For electrons crossing a heavy-mass barrier, it is convenient to compute the transmission once, at in-plane wave number $k=0$, and use $T(E_z,0)$ for every electron of longitudinal energy $E_z$. With $k$ conserved, however, the barrier seen at fixed $E_z$ is lowered by $(1-m_w/m_b)\,\hbar^2k^2/2m_w$, where $m_w$ and $m_b$ are the well and barrier masses. Figure 1 maps the resulting error for an 8 nm barrier.

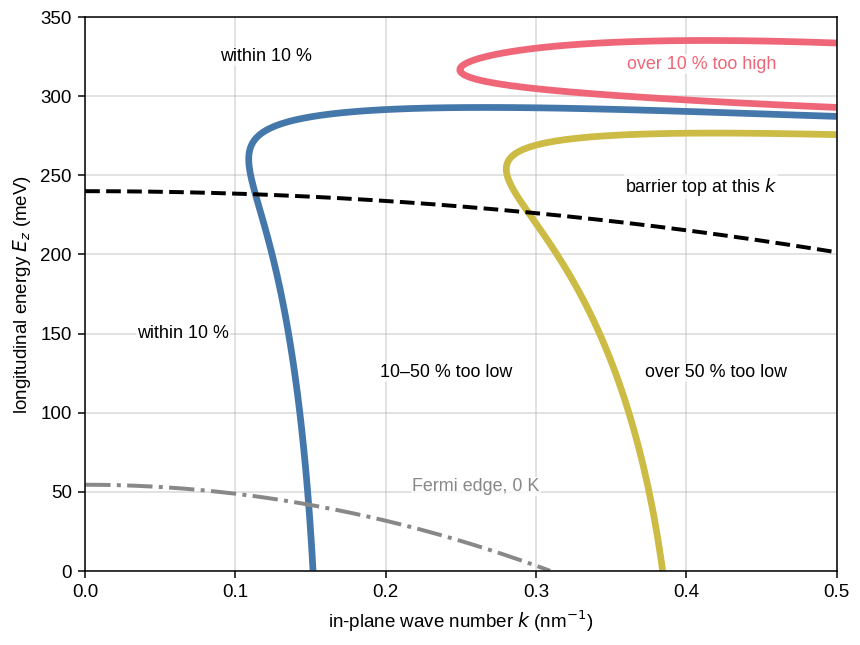

**Figure 1.** Error of the $k=0$ transmission, $T(E_z,0)/T(E_z,k)-1$, from the exact solution for a flat barrier at zero bias with parabolic bands ($m_w=0.067\,m_e$, $m_b=0.092\,m_e$, height 240 meV). Solid contours: −10 % (blue), −50 % (yellow), +10 % (salmon). Dashed: lowered barrier top. Dash-dotted: limit of occupied states at 0 K for a doping of $1\times10^{18}$ cm$^{-3}$.

The leftmost point of the blue contour sets the safe range: for $k\lesssim0.11$ nm$^{-1}$, an in-plane energy of about 7 meV, the simple formula holds within 10 % at every $E_z$ shown. For the slowest electrons the limit relaxes to 0.15 nm$^{-1}$. A cold contact exceeds this range, but the feet of the dash-dotted and yellow curves show whether any occupied state reaches a 50 % error. At small bias the current comes from the dash-dotted edge itself. Only about $(0.15/0.31)^2\approx1/4$ of its states, counted by in-plane area, lie left of the blue contour, yet the current is only 12 % too low, because transmission favours the small-$k$, high-$E_z$ end.

Well above the barrier the error changes sign between the blue and salmon contours, as the lowering shifts the transmission resonance to smaller $E_z$. Agreement in that narrow strip is therefore a crossing, not convergence. These limits belong to the parabolic model: a two-band dispersion representing GaAs/AlGaAs reduces the 77 K current error at 50 mV from 12 % to about 2 %.